Dear colleague,

A silicide film that gains stress by growing and loses it by flowing loads its wafer with a force that first builds up and then decays. The eight problems below derive this transient and apply it to Pd reacting to Pd$_2$Si on Si(111). Throughout, the film is planar and laterally uniform, the temperature is constant from the start of the reaction at $t=0$, strains are small, and tensile stress counts as positive. The stress in a layer is the same in all in-plane directions and vanishes along the normal, and I leave surface and interface stresses out of the model. The force per width $F$ is the in-plane stress of the silicide integrated over its thickness $h$.

\subsection*{Problem 1. The growth law}

One species crosses the silicide with diffusivity $D_a$ and reacts on arrival at the far interface, where each atom adds a volume $\Omega$ of silicide. Local equilibrium at the two interfaces fixes the concentration difference $\Delta c$ of the mobile atoms across the film. Take the diffusion to be quasi-steady, take $D_a$ and $\Delta c$ to be independent of stress and thickness, and let $h(0)=0$. Find $h(t)$ and the time at which each layer of the film was formed.

\paragraph{Solution.}
A steady concentration profile with constant diffusivity is linear, so the flux of atoms is $D_a\Delta c/h$. Multiplying by $\Omega$ gives the growth rate,
\begin{equation}
\frac{dh}{dt}=\frac{\Omega D_a\Delta c}{h}=\frac{K}{2h},
\qquad K=2\Omega D_a\Delta c .
\label{eq:rate}
\end{equation}
Hence $d(h^2)/dt=K$, and
\begin{equation}
h(t)=\sqrt{Kt}.
\label{eq:growth}
\end{equation}
In my convention the factor 2 is thus contained in $K$. I label a layer by its distance $\zeta$ from the face of the film opposite to the growing one, so that $\zeta=0$ is the oldest material and $\zeta=h$ the newest. The layer at $\zeta$ was formed when the thickness was $\zeta$, that is, at the time $t'=\zeta^2/K$. This labelling applies whichever of the two interfaces is the growing one.

\subsection*{Problem 2. The stress in one layer}

A new layer would, if free, be larger in the plane than the site it occupies by a strain $\varepsilon^*$, the same for all layers. It is bonded to a substrate that I treat as rigid. The silicide is isotropic, with biaxial modulus $M_f$, and flows at constant volume with Newtonian viscosity $\eta$: the viscous strain rate is the deviatoric stress divided by $2\eta$. Find the stress $\sigma$ at time $t$ in a layer formed at $t'$.

\paragraph{Solution.}
The bond to the substrate keeps the sum of the elastic strain, the viscous strain $\varepsilon_v$ and the formation strain at zero:
\begin{equation}
\frac{\sigma}{M_f}+\varepsilon_v+\varepsilon^*=0 .
\label{eq:constraint}
\end{equation}
The principal stresses are $(\sigma,\sigma,0)$, with mean $2\sigma/3$. The in-plane deviatoric stress is therefore $\sigma/3$, and $d\varepsilon_v/dt=\sigma/(6\eta)$. Differentiating Eq.~\eqref{eq:constraint} gives $d\sigma/dt=-M_f\sigma/(6\eta)$. At the moment of formation $\varepsilon_v=0$, so
\begin{equation}
\sigma=s_0\,e^{-(t-t')/\tau},
\qquad s_0=-M_f\varepsilon^*,
\qquad \tau=\frac{6\eta}{M_f}.
\label{eq:layer}
\end{equation}
A layer that is too large for its site forms in compression, $s_0<0$. Since each layer obeys its own constraint, it relaxes independently of the others, and its stress is fixed by its age $t-t'$.

\subsection*{Problem 3. The force per width}

Combine the two results to find the stress profile and $F(t)$ during growth. Find also a differential equation for $F$ that holds for any growth law.

\paragraph{Solution.}
Let $\ell$ be the thickness grown in the first relaxation time, and $x$ the thickness in units of $\ell$:
\begin{equation}
\ell=\sqrt{K\tau},
\qquad x=\frac{h}{\ell}=\sqrt{\frac{t}{\tau}} .
\label{eq:scales}
\end{equation}
The age of the layer at $\zeta$ is $(h^2-\zeta^2)/K$, so Eq.~\eqref{eq:layer} gives the profile
\begin{equation}
\sigma(\zeta,t)=s_0\exp\!\left(\frac{\zeta^2-h^2}{\ell^2}\right).
\label{eq:profile}
\end{equation}
The stress equals $s_0$ at the growing face and $s_0e^{-t/\tau}$ at the oldest one. Integrating from $\zeta=0$ to $h$ with the substitution $u=\zeta/\ell$ yields
\begin{equation}
F(t)=s_0\sqrt{K\tau}\;D\!\left(\sqrt{t/\tau}\right),
\label{eq:force}
\end{equation}
where $D$ is Dawson's integral, which is also a confluent hypergeometric function:
\begin{equation}
D(x)=e^{-x^2}\int_0^x e^{u^2}\,du
=x\;{}_1F_1\!\left(1;\tfrac32;-x^2\right).
\label{eq:dawson}
\end{equation}

For a general growth law, label the layers by their formation times instead. The same sum over layers then reads
\begin{equation}
F(t)=s_0\int_0^t e^{-(t-t')/\tau}\,\frac{dh}{dt'}\,dt' .
\label{eq:memory}
\end{equation}
Differentiation with respect to $t$ produces one term from the upper limit and one from the exponential:
\begin{equation}
\frac{dF}{dt}=s_0\frac{dh}{dt}-\frac{F}{\tau}.
\label{eq:balance}
\end{equation}
The first term is the force supplied by new material and the second is the loss by flow. With the growth law \eqref{eq:growth} and the solution \eqref{eq:force}, this balance becomes
\begin{equation}
D'(x)=1-2xD(x),\qquad D(0)=0,
\label{eq:ode}
\end{equation}
which also follows by differentiating Eq.~\eqref{eq:dawson} directly.

\subsection*{Problem 4. The shape of the transient}

Suppose that the supply of metal does not run out. Find the behaviour of $F$ at early and late times, show that $|F|$ has a single maximum, and locate it.

\paragraph{Solution.}
Inserting a power series in Eq.~\eqref{eq:ode} gives $D=x-\tfrac23x^3+O(x^5)$. At early times, therefore,
\begin{equation}
F=s_0\sqrt{Kt}\left[1-\frac{2t}{3\tau}+O\!\left(\frac{t^2}{\tau^2}\right)\right].
\label{eq:early}
\end{equation}
The leading term is the force $s_0h$ of an unrelaxed film. For large $x$, write $2xD$ as the quotient of $\int_0^x e^{u^2}du$ and $e^{x^2}/(2x)$. Both diverge, and the quotient of their derivatives is $1/[1-1/(2x^2)]$, which tends to 1. By l'H\^opital's rule $2xD\to1$, so
\begin{equation}
F\simeq\frac{s_0\tau}{2}\sqrt{\frac{K}{t}}=s_0\tau\frac{dh}{dt}
\qquad (t\gg\tau).
\label{eq:late}
\end{equation}
The late force is that of an unrelaxed layer of thickness $\tau\,dh/dt$. It decays as $t^{-1/2}$ because the growth slows, although each layer relaxes exponentially.

The function $D$ starts at zero, is positive for $x>0$ and tends to zero at infinity, so it has a maximum. Differentiating Eq.~\eqref{eq:ode} gives
\begin{equation}
D''=-2D-2xD' .
\label{eq:second}
\end{equation}
At any stationary point with $x>0$ we thus have $D''=-2D<0$, which makes it a maximum. Two maxima would enclose a minimum, so there is a single one. Its position $x_p$ and height $D_p$ follow from $D'=0$:
\begin{equation}
2x_pD(x_p)=1,
\qquad x_p=0.9241,
\qquad D_p=\frac{1}{2x_p}=0.5410,
\label{eq:root}
\end{equation}
where the root is found numerically. The magnitude of the force therefore peaks at
\begin{equation}
t_p=x_p^2\,\tau=0.854\,\tau,
\qquad
F_p=D_p\,s_0\ell=0.541\,s_0\sqrt{K\tau}.
\label{eq:peak}
\end{equation}
The time of the peak is independent of $K$ and $s_0$. At that time the thickness is $h_p=x_p\ell$, and the mean stress is $F_p/h_p=s_0/(2x_p^2)=0.585\,s_0$.

The two roots of $D(x)=D_p/2$ place the half-height points at $t=0.0955\,t_p$ and $t=5.48\,t_p$. These ratios contain no parameter of the film, so you can test the model with them before extracting any parameter.

\subsection*{Problem 5. The end of the reaction}

The metal has initial thickness $d_0$, and a thickness $g$ of it is consumed per unit thickness of silicide. Let Eq.~\eqref{eq:growth} hold until the metal is gone, and let no further reaction follow. Find the subsequent force, the condition for the peak \eqref{eq:peak} to be reached, and the area under $F(t)$. Then express $\tau$, $K$ and $s_0$ through features of the curve.

\paragraph{Solution.}
Growth ends at the thickness $h_e=d_0/g$ and the time $t_e=h_e^2/K$. From then on the supply term in Eq.~\eqref{eq:balance} is zero, and
\begin{equation}
F(t)=s_0\ell\,D(h_e/\ell)\,e^{-(t-t_e)/\tau}
\qquad (t\ge t_e).
\label{eq:after}
\end{equation}
The force is continuous at $t_e$, but its slope loses the supply term. By Eq.~\eqref{eq:rate} the curve has a kink with
\begin{equation}
\left.\frac{dF}{dt}\right|_{t_e^+}-\left.\frac{dF}{dt}\right|_{t_e^-}
=-\frac{s_0K}{2h_e}.
\label{eq:kink}
\end{equation}
The smooth peak precedes the kink if $t_e>t_p$, that is, if
\begin{equation}
d_0>g\,x_p\sqrt{K\tau}.
\label{eq:condition}
\end{equation}
For a thinner metal film, $|F|$ rises until $t_e$ and falls afterwards, so its maximum marks the end of the reaction and does not obey Eq.~\eqref{eq:peak}.

To find the area, integrate Eq.~\eqref{eq:balance} over all times. The left side gives zero, because $F$ vanishes at both ends, and hence
\begin{equation}
\int_0^\infty F\,dt=s_0\tau h_e
\label{eq:area}
\end{equation}
for any growth law that ends at $h_e$.

During growth, Eq.~\eqref{eq:force} contains $s_0$ and $K$ in the combination $s_0\sqrt K$, so separating them takes a further datum, for which I choose $h_e$. When condition \eqref{eq:condition} holds, the peak and the kink give
\begin{equation}
\tau=\frac{t_p}{x_p^2},
\qquad K=\frac{h_e^2}{t_e},
\qquad s_0=\frac{F_p}{D_p\sqrt{K\tau}}.
\label{eq:invert}
\end{equation}
The decay \eqref{eq:after} then supplies a second value of $\tau$, and the area \eqref{eq:area} a second value of $s_0\tau$.

\subsection*{Problem 6. From force to curvature on a (111) wafer}

A cubic crystal with elastic constants $C_{11}$, $C_{12}$ and $C_{44}$ is cut as a (111) plate of constant thickness $H$. Films much thinner than $H$ on one face carry a total force per width $P$. Using linear plate theory for a freely bending plate, away from its edges, find the biaxial modulus and the curvature.

\paragraph{Solution.}
In the cube axes, a biaxial stress $\sigma$ in the plane normal to $\mathbf n=(1,1,1)/\sqrt3$ has the components $\sigma(\delta_{ij}-n_in_j)$. The diagonal ones are $2\sigma/3$ and the off-diagonal ones are $-\sigma/3$. Hooke's law gives three equal diagonal and three equal off-diagonal tensor strains,
\begin{equation}
\varepsilon_{11}=\frac{2\sigma}{3(C_{11}+2C_{12})},
\qquad
\varepsilon_{12}=-\frac{\sigma}{6C_{44}}.
\label{eq:strains}
\end{equation}
A unit vector $\mathbf m$ in the plane satisfies $m_1+m_2+m_3=0$, and squaring this gives $2(m_1m_2+m_2m_3+m_3m_1)=-1$. The strain along $\mathbf m$ is thus $\varepsilon_{11}-\varepsilon_{12}$, the same in all in-plane directions. Dividing $\sigma$ by this strain gives the biaxial modulus
\begin{equation}
M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}.
\label{eq:modulus}
\end{equation}

Call its value for the substrate $M_s$. Measure $z$ from the midplane, with the films at $z=H/2$, and write the in-plane strain of the plate as $\varepsilon_0-\kappa z$. With this convention a positive curvature $\kappa$ makes the coated face concave. The net force and the net moment about the midplane vanish:
\begin{equation}
M_sH\varepsilon_0+P=0,
\qquad
-\frac{M_sH^3}{12}\,\kappa+\frac{PH}{2}=0 .
\label{eq:plate}
\end{equation}
The second condition is Stoney's relation,
\begin{equation}
\kappa=\frac{6P}{M_sH^2}.
\label{eq:stoney}
\end{equation}
The strain of the coated face is $\varepsilon_0-\kappa H/2=-4P/(M_sH)$. The rigid substrate of Problem 2 is the premise that this strain is small in magnitude compared with $\varepsilon^*$.

\subsection*{Problem 7. The unreacted metal}

Let the remaining metal carry a uniform, constant stress $\sigma_m$. You refer the curvature to its value at $t=0$, so that Eq.~\eqref{eq:stoney} gives you the change $\Delta P$ of the total force. Find $\Delta P(t)$, determine how its extremum differs from the peak of $F$, and recover $F$ from it.

\paragraph{Solution.}
The metal left at time $t$ has thickness $d_0-gh$, so $P=F+\sigma_m(d_0-gh)$. Subtracting the initial value $\sigma_md_0$ gives $\Delta P=F-g\sigma_mh$, which during growth is
\begin{equation}
\Delta P=s_0\ell\,[D(x)-rx],
\qquad r=\frac{g\sigma_m}{s_0}.
\label{eq:total}
\end{equation}
By Eq.~\eqref{eq:ode}, it is stationary at the root $x_r$ of
\begin{equation}
1-2x_rD(x_r)=r .
\label{eq:shift}
\end{equation}
Take $0<r<1$. Between $0$ and $x_p$ both $D$ and $D'$ are positive, so Eq.~\eqref{eq:second} shows that $D'$ falls monotonically from 1 to 0. Beyond $x_p$ it is negative. Equation~\eqref{eq:shift} therefore has a single root, and $x_r<x_p$. Consuming a metal whose stress has the sign of $s_0$ brings the extremum forward, and it lowers its magnitude because $D(x_r)-rx_r<D_p$.

The kink remains at $t_e$, with the jump \eqref{eq:kink} multiplied by $1-r$. After it $F$ decays to zero, and $\Delta P$ approaches the plateau $\Delta P_\infty=-\sigma_md_0$. Since $g\sigma_mh=\sigma_md_0\,h/h_e$ and $h/h_e=\sqrt{t/t_e}$ during growth,
\begin{equation}
F(t)=\Delta P(t)-\Delta P_\infty\sqrt{t/t_e}
\qquad (t\le t_e).
\label{eq:recover}
\end{equation}
The time of the kink and the height of the plateau thus let you remove the metal's contribution without knowing $g$ or $\sigma_m$ separately.

\subsection*{Problem 8. Pd$_2$Si on Si(111)}

A Pd film with $d_0=70$ nm lies on a Si(111) wafer with $H=0.3$ mm. It is heated from $T_0=293$ K to $T=500$ K and reacts there. Assume that no reaction occurs during heating and that Pd$_2$Si is the sole product, growing and relaxing as in Problems 1 and 2. For the silicide at $T$, I assume the round model parameters $K=4$ nm$^2$/s, $\tau=300$ s, $M_f=150$ GPa, $\varepsilon^*=1$\,\% and $g=0.7$. The results that rest on them belong to the model and are not properties of Pd$_2$Si.

The compiled elastic constants $C_{11}$, $C_{12}$ and $C_{44}$ are 165.64, 63.94 and 79.51 GPa for Si (Oses 2018), and 227.1, 176.04 and 71.73 GPa for Pd at room temperature (Blaschke). The compiled linear expansion coefficients at $T_0$ are $\alpha_{\mathrm{Si}}=2.6$ ppm/K and $\alpha_{\mathrm{Pd}}=11.8$ ppm/K (Kaye and Laby). Assume that all these values hold unchanged up to $T$.

Find the transient (a) if the Pd is free of stress during the reaction, and (b) if it consists of (111)-oriented grains that are free of stress at $T_0$ and remain elastic.

\paragraph{Solution (a).}
Equations~\eqref{eq:layer} and \eqref{eq:scales} give $s_0=-1.50$ GPa and $\ell=34.6$ nm. The reaction ends at $h_e=100$ nm and $t_e=2500$ s. Condition \eqref{eq:condition} requires more than 22.4 nm of Pd, which the film provides. By Eq.~\eqref{eq:peak}, the force peaks at
\begin{equation}
t_p=256\ \mathrm{s},
\qquad
F_p=-28.1\ \mathrm{N/m},
\label{eq:numbers}
\end{equation}
when the silicide is 32.0 nm thick and its mean stress is $-0.878$ GPa. The force falls back to half its peak value at 1405 s, before the reaction ends, so both half-height points of Problem 4 lie on the curve.

Equation~\eqref{eq:modulus} gives $M_s=229$ GPa. With $P=F$, Eq.~\eqref{eq:stoney} makes the coated face convex, with a smallest radius of curvature of 122 m. At the peak, the strain of that face is 0.016\,\% of $\varepsilon^*$, in keeping with the premise of a rigid substrate.

\paragraph{Solution (b).}
The biaxial response found in Problem 6 is the same in all directions of the (111) plane. Each Pd grain therefore carries the same stress, whatever its rotation about the normal, and Eq.~\eqref{eq:modulus} gives its modulus as $M_{\mathrm{Pd}}=288$ GPa. On heating, the wafer imposes the elastic strain $-(\alpha_{\mathrm{Pd}}-\alpha_{\mathrm{Si}})(T-T_0)$, so
\begin{equation}
\sigma_m=-M_{\mathrm{Pd}}(\alpha_{\mathrm{Pd}}-\alpha_{\mathrm{Si}})(T-T_0)
=-0.548\ \mathrm{GPa}.
\label{eq:thermal}
\end{equation}
This makes $r=0.256$, within the range treated in Problem 7. The table gives the silicide force $F$, which is the whole signal in case (a), and the signal $\Delta P$ of case (b), from Eqs.~\eqref{eq:force} and \eqref{eq:after} and $\Delta P=F-g\sigma_mh$.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Stage & $t$ (s) & $h$ (nm) & $F$ (N/m) & $\Delta P$ (N/m)\\
\hline
$\tau/4$ & 75 & 17.3 & $-22.1$ & $-15.4$\\
$t_p$ & 256 & 32.0 & $-28.1$ & $-15.8$\\
$4\tau$ & 1200 & 69.3 & $-15.7$ & $10.9$\\
$t_e$ & 2500 & 100.0 & $-9.7$ & $28.7$\\
$t_e+\tau$ & 2800 & 100.0 & $-3.6$ & $34.8$\\
Plateau & $\infty$ & 100.0 & $0$ & $38.4$\\
\hline
\end{tabular}
\end{center}

The signal $\Delta P$ changes sign although the silicide stays in compression, because the reaction removes compressed Pd. Equation~\eqref{eq:shift} gives $x_r=0.721$, so the compressive extremum of $\Delta P$ comes at 156 s and has the value $-17.2$ N/m. If you inserted this extremum in Eq.~\eqref{eq:invert} as though it were the peak of $F$, you would obtain a relaxation time of 183 s and a formation stress of $-1.18$ GPa, both too small in magnitude. Applying Eq.~\eqref{eq:recover} first restores the peak \eqref{eq:numbers}, and Eq.~\eqref{eq:invert} then returns the model's $\tau=300$ s and $s_0=-1.50$ GPa.

The force per width is plotted against time for both cases, with these values of $\tau$ and $s_0$, $K=4$ nm$^2$/s and, in case (b), $r=0.256$. The silicide force $F$ has its compressive peak at $t_p=256$ s, decays slowly while the film grows, and relaxes exponentially after the kink at $t_e=2500$ s. Adding the contribution $-g\sigma_mh$ of the consumed Pd gives $\Delta P$, which has an earlier and shallower extremum, changes sign, and approaches the plateau of $38.4$ N/m after a kink at the same time.

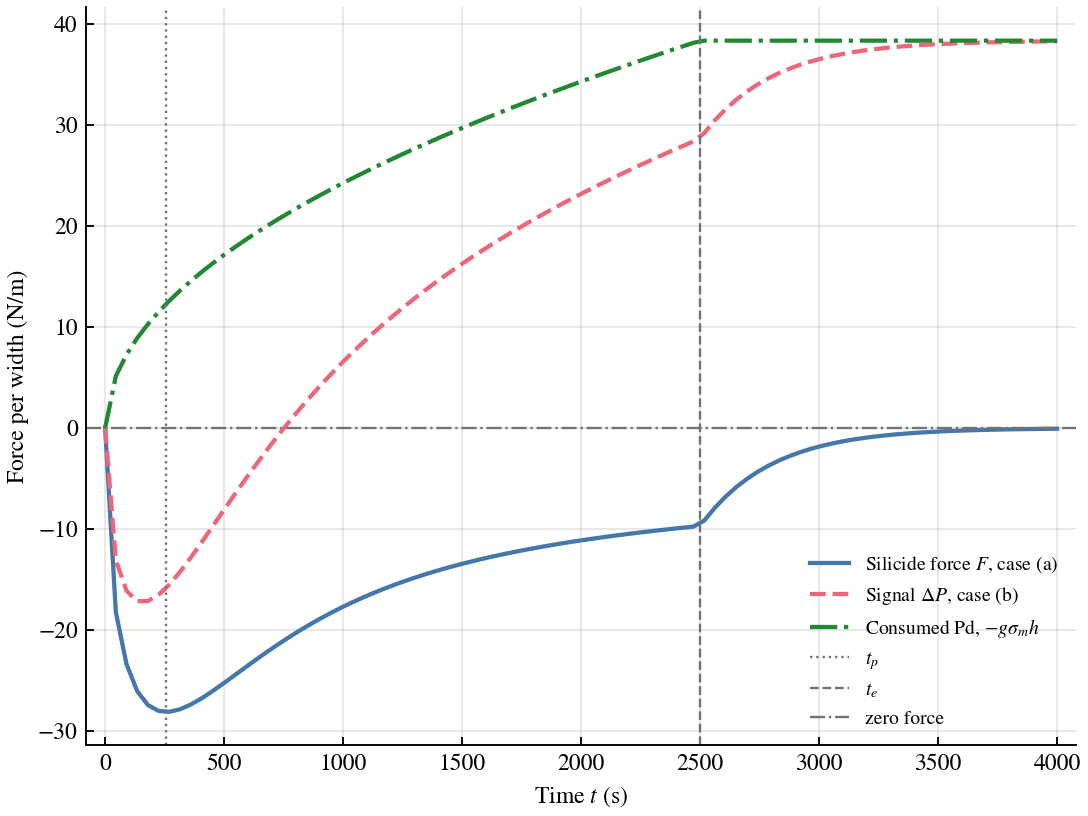

With best regards.